\section*{Question}

\textbf{How does the gas temperature get into the Davydov distribution?}

I am working on electron swarms in a uniform, steady electric field, with elastic collisions only. The isotropic part of the electron distribution, as a function of the kinetic energy $u$, is given to me as
\begin{equation}
f_0(u)=A\exp\left[-\int_0^u\frac{du'}{k_BT+\dfrac{Me^2E^2}{3m^2\nu(u')^2}}\right],
\label{eq:davydov}
\end{equation}
where $T$ is the gas temperature, $M$ the atomic mass, $m$ the electron mass and $\nu$ the collision frequency for momentum transfer. I can follow the field part, but I don't see why $k_BT$ simply adds to it, or why the heavy mass $M$ multiplies the field term. Could someone derive this from the Boltzmann equation without skipping the collision integral? I would also like to see what it gives for magnesium vapour at 900 K and a reduced field of 0.1 Td.

\section*{Answer}

Both the field and the thermal motion of the atoms make electrons diffuse in energy, and two diffusion coefficients add. Recoil of the atoms pulls the electrons back to low energy at a rate proportional to $m/M$. Dividing the field diffusion by this weak friction puts $M$ in the numerator. The derivation below turns this into equation \eqref{eq:davydov}.

\subsection*{Premises and conventions}

\begin{enumerate}
\item The swarm is uniform and steady. Electrons collide with atoms only, and each collision is elastic. No electrons are created or lost.
\item The atoms have number density $N$ and a Maxwellian velocity distribution at temperature $T$.
\item Collision terms are kept to leading order in $m/M$, at fixed $u$ and $k_BT$. The cross section and $f_0$ are smooth on the scale of the energy exchanged in one collision.
\item The velocity distribution is cut after two Legendre terms,
\begin{equation}
f(\mathbf v)=f_0(v)+f_1(v)\cos\theta .
\label{eq:two}
\end{equation}
\item The solution can be normalised: $\int_0^\infty\sqrt u\,f_0\,du$ is finite.
\end{enumerate}

The electron charge is $-e$ with $e>0$, and $E$ is the magnitude of the field. The polar axis $z$ points along the force, opposite to the field, so the acceleration is $a=eE/m>0$. The distribution is normalised to the electron density, $\int f\,d^3v=n_e$, and $u=mv^2/2$. For scattering through an angle $\chi$ with differential cross section $d\sigma$,
\begin{equation}
\nu=Nv\int(1-\cos\chi)\,d\sigma .
\label{eq:nu}
\end{equation}

\subsection*{Step 1: split the Boltzmann equation}

The steady, uniform Boltzmann equation is $a\,\partial f/\partial v_z=C[f]$. In spherical coordinates
\begin{equation}
\frac{\partial}{\partial v_z}=\cos\theta\,\frac{\partial}{\partial v}+\frac{\sin^2\theta}{v}\frac{\partial}{\partial(\cos\theta)},
\end{equation}
and therefore
\begin{equation}
\frac{\partial f}{\partial v_z}=\cos\theta\,\frac{df_0}{dv}+\cos^2\theta\,\frac{df_1}{dv}+\frac{\sin^2\theta}{v}f_1 .
\label{eq:stream}
\end{equation}

Average this over all directions. The first term vanishes, $\langle\cos^2\theta\rangle=1/3$ and $\langle\sin^2\theta\rangle=2/3$. With $C_0$ the isotropic part of the collision term,
\begin{equation}
\frac{a}{3v^2}\frac{d}{dv}\left(v^2f_1\right)=C_0 .
\label{eq:l0}
\end{equation}

Now multiply \eqref{eq:stream} by $3\cos\theta$ and average. The last two terms are odd in $\cos\theta$ after the multiplication and drop out, which leaves $df_0/dv$. On the collision side, the atoms may be taken as infinitely heavy and at rest at leading order. Scattering through $\chi$ with a uniformly distributed azimuth turns $\cos\theta$ into $\cos\chi\cos\theta$ on average. Gain minus loss is then
\begin{equation}
Nv\int(\cos\chi-1)\,d\sigma\;f_1\cos\theta=-\nu f_1\cos\theta ,
\end{equation}
so that
\begin{equation}
f_1=-\frac{a}{\nu}\frac{df_0}{dv}.
\label{eq:f1}
\end{equation}

\subsection*{Step 2: the field as a flux in energy}

Let $n(u)\,du$ be the density of electrons with energies between $u$ and $u+du$. Since $du=mv\,dv$,
\begin{equation}
n(u)=4\pi v^2f_0\frac{dv}{du}=\frac{4\pi v}{m}f_0 .
\label{eq:nofu}
\end{equation}
The field changes $f_0$ at the rate given by minus the left side of \eqref{eq:l0}. Multiplying by $4\pi v/m$ and using $d/du=(mv)^{-1}d/dv$ gives
\begin{equation}
\left.\frac{\partial n}{\partial t}\right|_E=-\frac{dJ_E}{du},\qquad J_E=\frac{4\pi a}{3}v^2f_1 .
\end{equation}
Equation \eqref{eq:f1} with $df_0/dv=mv\,df_0/du$ turns this into
\begin{equation}
J_E=-\frac{4\pi m a^2v^3}{3\nu}\frac{df_0}{du}.
\label{eq:JE}
\end{equation}
The flux runs down the gradient of $f_0$, so the field acts as diffusion in energy.

\subsection*{Step 3: energy exchanged in one collision}

Let the atom have velocity $\mathbf V$. The relative velocity $\mathbf g=\mathbf v-\mathbf V$ turns into $\mathbf g'$ with $|\mathbf g'|=|\mathbf g|$, while the centre-of-mass velocity $\mathbf G=(m\mathbf v+M\mathbf V)/(m+M)$ is unchanged. The electron velocity is $\mathbf v=\mathbf G+M\mathbf g/(m+M)$ before the collision, and the same expression with $\mathbf g'$ holds after it. Squaring and subtracting gives the energy gained by the electron,
\begin{equation}
w=\frac{mM}{m+M}\,\mathbf G\cdot\mathbf q,\qquad \mathbf q=\mathbf g'-\mathbf g .
\label{eq:w}
\end{equation}

A thermal atom has $|\mathbf V|\sim\sqrt{k_BT/M}$. In powers of $\sqrt{m/M}$ the leading part of $w$ is thus $m\mathbf V\cdot\mathbf q$, of first order, and recoil enters at second order. To leading order $|\mathbf g|=v$ and $q^2=2v^2(1-\cos\chi)$. For a Maxwellian gas $\langle(\mathbf V\cdot\mathbf q)^2\rangle=(k_BT/M)q^2$. Summing $w^2$ over all collisions per unit time gives
\begin{equation}
\begin{split}
\langle w^2\rangle_{\rm rate}&=Nv\int m^2\frac{k_BT}{M}\,2v^2(1-\cos\chi)\,d\sigma\\
&=\frac{4m}{M}\,\nu\,u\,k_BT .
\end{split}
\label{eq:w2}
\end{equation}
The third-order part of $w^3$ is odd in $\mathbf V$ and averages to zero. The rate of $w^3$ therefore starts at order $(m/M)^2$ and is dropped.

\subsection*{Step 4: the collision term from detailed balance}

Let $P(u\to u')\,du'$ be the rate at which collisions carry an electron of energy $u$ into $du'$. Because the atoms are in equilibrium at $T$, detailed balance holds with the Maxwellian energy density $n_M(u)=\sqrt u\,e^{-u/k_BT}$:
\begin{equation}
K(u,u')\equiv n_M(u)P(u\to u')=K(u',u).
\end{equation}
Write $n=n_Mh$ and take a smooth test function $\varphi(u)$ that vanishes near $u=0$ and at large $u$. Collisions change its total at the rate
\begin{equation}
\frac{d}{dt}\int\varphi\,n\,du=\iint K(u,u')\,h(u)\,[\varphi(u')-\varphi(u)]\,du\,du'.
\end{equation}
Exchange the names $u$ and $u'$, use the symmetry of $K$, and take the mean of the two forms:
\begin{equation}
\frac{d}{dt}\int\varphi\,n\,du=-\frac12\iint K\,[h(u')-h(u)]\,[\varphi(u')-\varphi(u)]\,du\,du'.
\end{equation}
With $w=u'-u$ the product of brackets is $w^2\,(dh/du)(d\varphi/du)$ plus terms of order $w^3$, which Step 3 allows us to drop. Hence
\begin{equation}
\frac{d}{dt}\int\varphi\,n\,du=-\int D\,n_M\frac{dh}{du}\frac{d\varphi}{du}\,du,
\end{equation}
where
\begin{equation}
D=\frac12\langle w^2\rangle_{\rm rate}=\frac{2m}{M}\,\nu\,u\,k_BT .
\end{equation}
Integrating by parts, and noting that $\varphi$ is arbitrary, we find $\partial n/\partial t=-dJ_c/du$ with $J_c=-Dn_M\,dh/du$. By \eqref{eq:nofu}, $h$ is proportional to $f_0e^{u/k_BT}$, so
\begin{equation}
J_c=-D\,\frac{4\pi v}{m}\left(\frac{df_0}{du}+\frac{f_0}{k_BT}\right)
=-\frac{4\pi m\nu v^3}{M}\left(k_BT\frac{df_0}{du}+f_0\right).
\label{eq:Jc}
\end{equation}

The first term is diffusion caused by the moving atoms. The second is friction. It can be checked against a cold gas: for $\mathbf V=0$, equation \eqref{eq:w} gives
\begin{equation}
w=-\frac{2mM}{(m+M)^2}(1-\cos\chi)\,u ,
\end{equation}
which at leading order is an energy loss rate $(2m/M)\nu u$ per electron. Setting $T=0$ in \eqref{eq:Jc} gives $J_c=-(2m/M)\nu u\,n$, the same loss.

\subsection*{Step 5: zero total flux}

In the steady state $d(J_E+J_c)/du=0$, so the total flux has the same value at every energy. No electron can pass below $u=0$ and none is created or removed there, so that value is zero. Adding \eqref{eq:JE} and \eqref{eq:Jc} and dividing by $-4\pi m\nu v^3/M$,
\begin{equation}
\left(k_BT+\frac{Ma^2}{3\nu^2}\right)\frac{df_0}{du}+f_0=0 .
\label{eq:ode}
\end{equation}
Separating variables, integrating from 0 to $u$ and inserting $a=eE/m$ gives equation \eqref{eq:davydov}, with $A=f_0(0)$ fixed by $4\pi\int_0^\infty v^2f_0\,dv=n_e$.

This answers both questions. The temperature adds because thermal agitation and the field each contribute a term proportional to $df_0/du$. The mass $M$ appears because the field term is divided by a friction proportional to $1/M$.

\subsection*{Constant collision frequency}

If $\nu$ does not depend on $u$, the integrand in \eqref{eq:davydov} is constant and $f_0$ is Maxwellian, $f_0=Ae^{-u/k_BT_e}$. To write $T_e$ in terms of the drift speed $W$, use \eqref{eq:two} and \eqref{eq:f1}:
\begin{equation}
W=\frac{4\pi}{3n_e}\int_0^\infty v^3f_1\,dv=-\frac{4\pi a}{3n_e\nu}\int_0^\infty v^3\frac{df_0}{dv}\,dv=\frac{a}{\nu}=\frac{eE}{m\nu}.
\end{equation}
The last integral was done by parts. Therefore
\begin{equation}
k_BT_e=k_BT+\frac{MW^2}{3},\qquad \langle u\rangle=\frac32k_BT_e=\frac32k_BT+\frac12MW^2 .
\label{eq:Te}
\end{equation}

The power balance confirms the factor 1/3. Collisions remove energy from each electron at the rate
\begin{equation}
-\frac1{n_e}\int_0^\infty J_c\,du=\frac{2m}{M}\,\nu\left(\langle u\rangle-\frac32k_BT\right),
\end{equation}
again after one integration by parts. By \eqref{eq:Te} this equals $m\nu W^2=eEW$, the power supplied by the field.

The anisotropy follows too. For this Maxwellian $f_1/f_0=mvW/(k_BT_e)$, and at the speed $v=\sqrt{2k_BT_e/m}$
\begin{equation}
\frac{f_1}{f_0}=W\sqrt{\frac{2m}{k_BT_e}}<\sqrt{\frac{6m}{M}},
\label{eq:aniso}
\end{equation}
because $k_BT_e>MW^2/3$ when $T>0$. A small mass ratio thus keeps $f_1$ small against $f_0$ at this speed, whatever the field.

\subsection*{Constant cross section}

The Maxwellian shape came from the constant $\nu$. For a constant momentum-transfer cross section $\sigma$, $\nu=N\sigma v$ and the field term in \eqref{eq:ode} becomes $B/u$ with
\begin{equation}
B=\frac{Me^2E^2}{6mN^2\sigma^2}.
\end{equation}
The integral in \eqref{eq:davydov} is elementary:
\begin{equation}
\begin{split}
\int_0^u\frac{u'\,du'}{k_BTu'+B}&=\frac{u}{k_BT}-\frac{B}{(k_BT)^2}\ln\left(1+\frac{k_BTu}{B}\right),\\
f_0&=A\,e^{-u/k_BT}\left(1+\frac{k_BTu}{B}\right)^{B/(k_BT)^2}.
\end{split}
\end{equation}
As $T\to0$ the exponent tends to $-u^2/(2B)$, which is the Druyvesteyn distribution.

\subsection*{Magnesium vapour at 900 K and 0.1 Td}

Take a model vapour of atoms with the mass of magnesium, $M=$ 24.305 amu, in which electrons collide elastically with a constant rate coefficient $\nu/N$. Its value is assumed to be 5 × 10⁻¹⁴ m$^3$/s, so the results belong to this model. With 1 Td $=10^{-21}$ V\,m$^2$, the gas density cancels:
\begin{equation}
W=\frac{e\,(E/N)}{m\,(\nu/N)} .
\end{equation}

\begin{itemize}
\item The drift speed is $W=$ 352 m/s.
\item The gas contributes $k_BT=$ 77.6 meV and the field contributes $MW^2/3=$ 10.4 meV.
\item The sum is $k_BT_e=$ 87.9 meV, or $T_e=$ 1020 K. The mean energy is 132 meV.
\item The ratio in \eqref{eq:aniso} is 0.00400, below its bound of 0.0116.
\end{itemize}

The field adds less energy than the gas temperature supplies, so dropping $k_BT$ would remove the larger part of $k_BT_e$. The added part still matters in the tail. For a Maxwellian, the fraction of electrons above an energy $u_c$ is
\begin{equation}
\Phi(x)=\operatorname{erfc}\sqrt x+2\sqrt{\frac{x}{\pi}}\,e^{-x},\qquad x=\frac{u_c}{k_BT_e}.
\end{equation}
At $u_c=$ 1 eV, heating from $T$ to $T_e$ multiplies this fraction by 4.33. In this model vapour the electrons therefore have the temperature $T_e=$ 1020 K in a gas at 900 K.

The reduced field $E/N$ is varied in the plot of $k_BT_e$ and its two parts, with $T=$ 900 K, $M=$ 24.305 amu and $\nu/N=$ 5 × 10⁻¹⁴ m$^3$/s held fixed. At low field $k_BT_e$ stays close to the gas part, and at high field it approaches the field part, which grows as $(E/N)^2$. The two parts are equal at 0.273 Td, above the field in the question.

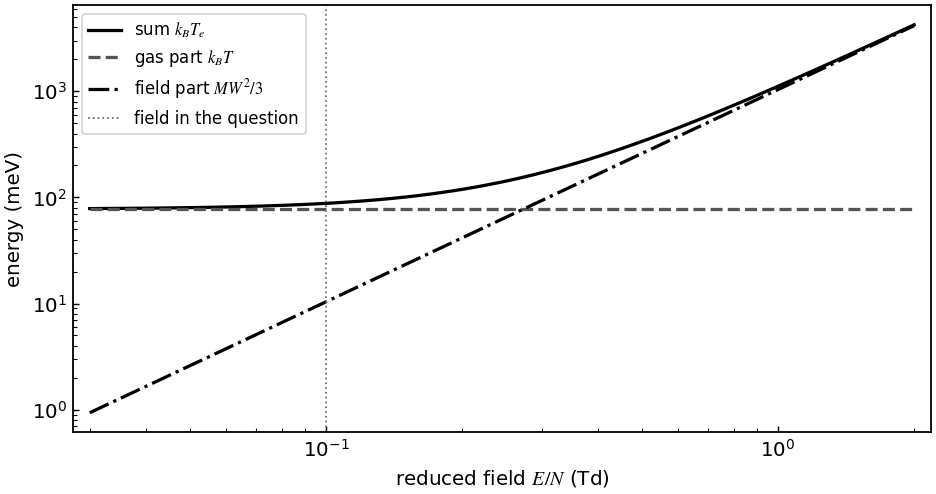

